# Charge and voltage in an undoped gate-all-around cylinder

For a long, undoped silicon cylinder wrapped by its gate, the electron charge per length $Q$ at a point along the channel obeys

$$V_G-V_{FB}-V=\frac{kT}{q}\left\{\ln\left[\frac{Q}{Q_0}\left(1+\frac{Q}{Q_0}\right)\right]+\ln\frac{8\varepsilon_s kT}{q^2 n_iR^2}\right\}+\frac{Q}{C_{ox}},\qquad Q_0=\frac{8\pi\varepsilon_s kT}{q}.$$

The derivation uses one first integral of Poisson's equation, Gauss's law at the silicon surface, and the voltage drop across the insulator.

## Premises and conventions

**Geometry.** The silicon has radius $R$ and permittivity $\varepsilon_s$. The insulator has thickness $t$ and permittivity $\varepsilon_{ox}$, and the gate surrounds it. All quantities depend on the radius $r$ within a cross-section. Variation along the wire is taken to be slow enough for its second derivative to be dropped from Poisson's equation (gradual-channel approximation).

**Charge.** The body has no dopants, and hole charge is left out. The insulator and its interfaces carry no fixed charge and no dipole layers. $Q$ is the magnitude of the electron charge per length, so $Q>0$.

**Potentials.** Energies are measured from the Fermi level of the source. The potential $\psi$ is defined by the intrinsic level, $E_i=-q\psi$, with $q>0$ the elementary charge. The electron quasi-Fermi level is $E_{Fn}=-qV$, and $V$ is constant over a cross-section.

**Statistics.** Electrons follow classical Boltzmann statistics without quantum confinement:

$$n=n_i\exp\frac{E_{Fn}-E_i}{kT}=n_i\exp\frac{q(\psi-V)}{kT}.$$

**Flat-band voltage.** Let $\Phi_M$ be the gate work function and $\Phi_i$ the energy from the intrinsic level of silicon up to the local vacuum level. The intrinsic-body flat-band voltage is $V_{FB}=(\Phi_M-\Phi_i)/q$.

## Step 1: Poisson's equation in scaled form

The charge density is $-qn$, so Poisson's equation reads

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{q n_i}{\varepsilon_s}\exp\frac{q(\psi-V)}{kT}.$$

Define

$$u=\frac{q(\psi-V)}{kT},\qquad \delta=\frac{q^2n_i}{\varepsilon_s kT}.$$

Since $V$ does not depend on $r$, multiplication by $q/kT$ gives

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=\delta e^u .$$

The potential is smooth on the axis, which requires $du/dr=0$ at $r=0$.

## Step 2: a first integral

Introduce two dimensionless functions of the radius,

$$p=r\frac{du}{dr},\qquad g=\delta r^2e^u .$$

Poisson's equation multiplied by $r^2$ becomes

$$r\frac{dp}{dr}=g .$$

Differentiating $g$ by the product rule gives

$$r\frac{dg}{dr}=2\delta r^2e^u+\delta r^2e^u\,r\frac{du}{dr}=(2+p)g .$$

Replace the factor $g$ on the right by $r\,dp/dr$:

$$r\frac{dg}{dr}=(2+p)\,r\frac{dp}{dr}=r\frac{d}{dr}\left(2p+\frac{p^2}{2}\right).$$

Hence $2p+p^2/2-g$ does not change with $r$. On the axis $u$ and $du/dr$ are finite, so $p$ and $g$ both vanish there and the constant is zero. At every radius,

$$p(p+4)=2\delta r^2e^u. \tag{1}$$

This links the local field, contained in $p$, to the local potential, contained in $u$.

## Step 3: the field at the surface gives the charge

The charge per length is the integral of $qn$ over the cross-section. Poisson's equation turns the integrand into a derivative:

$$Q=2\pi\int_0^R qn\,r\,dr=2\pi\varepsilon_s\int_0^R\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)dr=2\pi\varepsilon_sR\left.\frac{d\psi}{dr}\right|_R .$$

With $d\psi/dr=(kT/q)\,du/dr$, this is

$$Q=\frac{2\pi\varepsilon_skT}{q}\,p(R).$$

The charge scale $Q_0=8\pi\varepsilon_skT/q$ and the ratio $x=Q/Q_0$ therefore give

$$p(R)=4x. \tag{2}$$

## Step 4: the surface potential

Set $r=R$ in (1), write $u_s=u(R)$, and insert (2):

$$16x(1+x)=2\delta R^2e^{u_s}.$$

Solving for $u_s$ and restoring $\delta$ gives the potential $\psi_s$ at the silicon surface:

$$\psi_s-V=\frac{kT}{q}\left\{\ln[x(1+x)]+\ln\frac{8\varepsilon_skT}{q^2n_iR^2}\right\}. \tag{3}$$

## Step 5: the drop across the insulator

The insulator contains no charge, so $r\,d\psi_{ox}/dr$ is constant in it, where $\psi_{ox}$ is the electrostatic potential in the insulator. The normal displacement is continuous at $r=R$, which fixes the constant:

$$\varepsilon_{ox}\,r\frac{d\psi_{ox}}{dr}=\frac{Q}{2\pi}.$$

Integration from $R$ to $R+t$ gives the drop

$$\Delta\psi_{ox}=\frac{Q}{2\pi\varepsilon_{ox}}\ln\left(1+\frac tR\right)=\frac{Q}{C_{ox}},\qquad C_{ox}=\frac{2\pi\varepsilon_{ox}}{\ln(1+t/R)}.$$

Here $C_{ox}$ is a capacitance per length.

The same drop follows from the vacuum levels at the two faces of the insulator. At the silicon face the vacuum level is $-q\psi_s+\Phi_i$. At the gate face it is $-qV_G+\Phi_M$. Their difference, divided by $q$, is

$$\Delta\psi_{ox}=\frac{(-q\psi_s+\Phi_i)-(-qV_G+\Phi_M)}{q}=V_G-V_{FB}-\psi_s .$$

Equating the two expressions gives

$$V_G-V_{FB}=\psi_s+\frac{Q}{C_{ox}}. \tag{4}$$

## Step 6: the charge-voltage relation

Subtract $V$ from both sides of (4) and insert (3):

$$\boxed{V_G-V_{FB}-V=\frac{kT}{q}\left\{\ln[x(1+x)]+\ln\frac{8\varepsilon_skT}{q^2n_iR^2}\right\}+\frac{Q}{C_{ox}}} \tag{5}$$

with $x=Q/Q_0$. The relation is implicit because $Q$ stands both in the logarithm and in the linear term.

## Consequences

### One charge for each bias

The derivative of the right side of (5) with respect to $Q$ is

$$\frac1C=\frac1{C_{ox}}+\frac{kT}{q}\left(\frac1Q+\frac1{Q+Q_0}\right). \tag{6}$$

It is positive for every $Q>0$. The right side of (5) runs from $-\infty$ at $Q\to0$ to $+\infty$ at $Q\to\infty$, so each bias has one solution $Q$.

Because (5) contains the difference $V_G-V$, the two voltages act with opposite signs:

$$\left.\frac{\partial Q}{\partial V_G}\right|_V=C,\qquad \left.\frac{\partial Q}{\partial V}\right|_{V_G}=-C.$$

Raising the quasi-Fermi potential thus removes as much charge as lowering the gate voltage by the same small amount. As $Q\to\infty$, equation (6) gives $C\to C_{ox}$.

### Low charge

Exponentiating (5) and using $Q_0q^2n_iR^2/(8\varepsilon_skT)=\pi R^2qn_i$ gives the equivalent form

$$Q\left(1+\frac{Q}{Q_0}\right)\exp\frac{qQ}{C_{ox}kT}=\pi R^2qn_i\exp\frac{q(V_G-V_{FB}-V)}{kT}.$$

As $Q\to0$, both factors after $Q$ tend to 1. The charge then equals the cross-sectional area times a uniform charge density, and it grows exponentially with $V_G-V$.

### Where the electrons sit

Equation (1) turns $r\,dp/dr=g$ into

$$r\frac{dp}{dr}=\frac{p(p+4)}2 .$$

For $r>0$ the function $p$ is positive, because $dp/dr=g/r>0$ and $p(0)=0$. Division by $p(p+4)$ is therefore allowed, and partial fractions give

$$\frac14\left(\frac1p-\frac1{p+4}\right)dp=\frac{dr}{2r}\quad\Rightarrow\quad\frac{p}{p+4}=br^2 ,$$

with a constant $b$. The surface value (2) sets $bR^2=x/(1+x)$. Solving for $p$ and inserting it into (1) gives

$$p=\frac{4br^2}{1-br^2},\qquad e^u=\frac{8b}{\delta(1-br^2)^2}.$$

Since $n=n_ie^u$, the ratio of surface to axis density is

$$\frac{n(R)}{n(0)}=\frac1{(1-bR^2)^2}=(1+x)^2 .$$

At $Q=Q_0$ the surface density is four times the axis density. This gives $Q_0$ its meaning as the charge scale on which the electron distribution becomes nonuniform.

## Numerical illustration: the drain end of a silicon wire

Take a wire of radius 10 nm with an insulator 2 nm thick at 300 K. The gate is at 1.1 V, and the quasi-Fermi potential at the drain end is 0.5 V. The static dielectric constant of silicon is 11.7 (compiled value, 300 K, Ioffe Institute). The model further uses an assumed insulator dielectric constant of 4, an assumed intrinsic density of 10¹⁰ cm$^{-3}$ and an assumed flat-band voltage of 0.1 V. The results belong to this model wire.

Step 6, the charge-voltage relation (5), is plotted for this wire as $Q$ against the gate voltage, with the quasi-Fermi potential held at 0.5 V and the other parameters as above, together with the low-charge exponential $\pi R^2qn_i\exp[q(V_G-V_{FB}-V)/kT]$. The two curves run together at the lowest gate voltages. Towards higher gate voltage the full relation bends away and gives much less charge than the exponential.

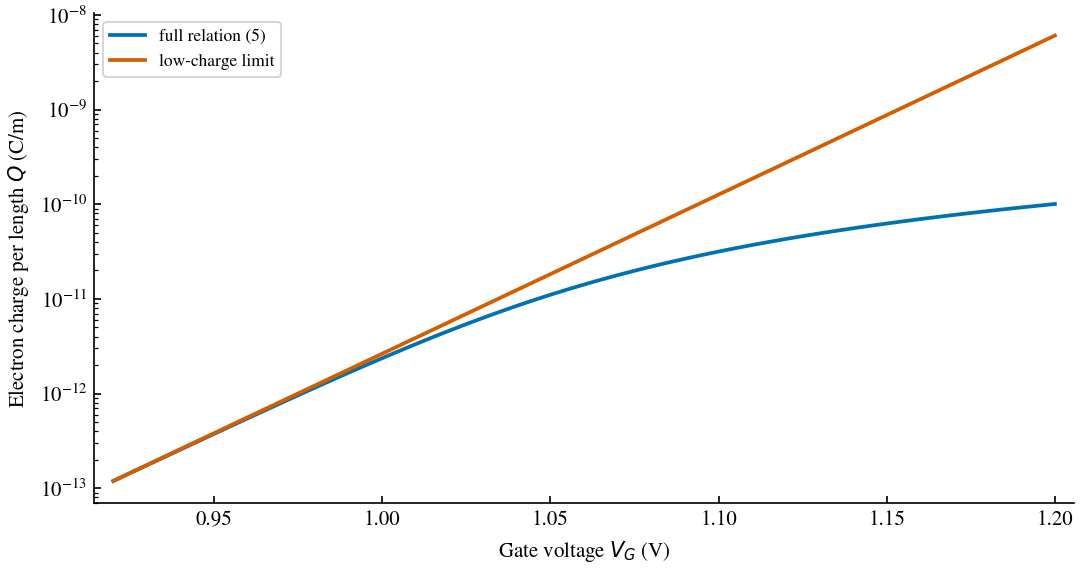

The scales entering (5) are:

| Quantity | Value |
|---|---|
| $kT/q$ | 25.9 mV |
| $Q_0$ | 6.73 × 10⁻¹¹ C/m |
| $C_{ox}$ | 1.22 × 10⁻⁹ F/m |
| $8\varepsilon_skT/(q^2n_iR^2)$ | 1.34 × 10⁸ |

The left side of (5) is 500 mV. Solving for the charge ratio numerically gives $x=$ 0.469, hence

$$Q=xQ_0 .$$

This is **3.16 × 10⁻¹¹ C/m**, or 0.197 electrons per nanometre of wire. The three terms on the right side of (5) share the voltage as follows:

| Term | Value in mV |
|---|---|
| $(kT/q)\ln[x(1+x)]$ | -9.6 |
| $(kT/q)\ln[8\varepsilon_skT/(q^2n_iR^2)]$ | 483.7 |
| $Q/C_{ox}$ | 25.9 |

The first term is negative because $x(1+x)<1$ here. The electron density is 4.27 × 10¹⁷ cm$^{-3}$ on the axis and 9.22 × 10¹⁷ cm$^{-3}$ at the surface, a ratio of 2.16.

Equation (6) gives $C=$ 5.27 × 10⁻¹⁰ F/m, which is 0.431 of $C_{ox}$. A rise of 1 mV in the drain-end quasi-Fermi potential at fixed gate voltage therefore lowers $Q$ by about 5.27 × 10⁻¹³ C/m.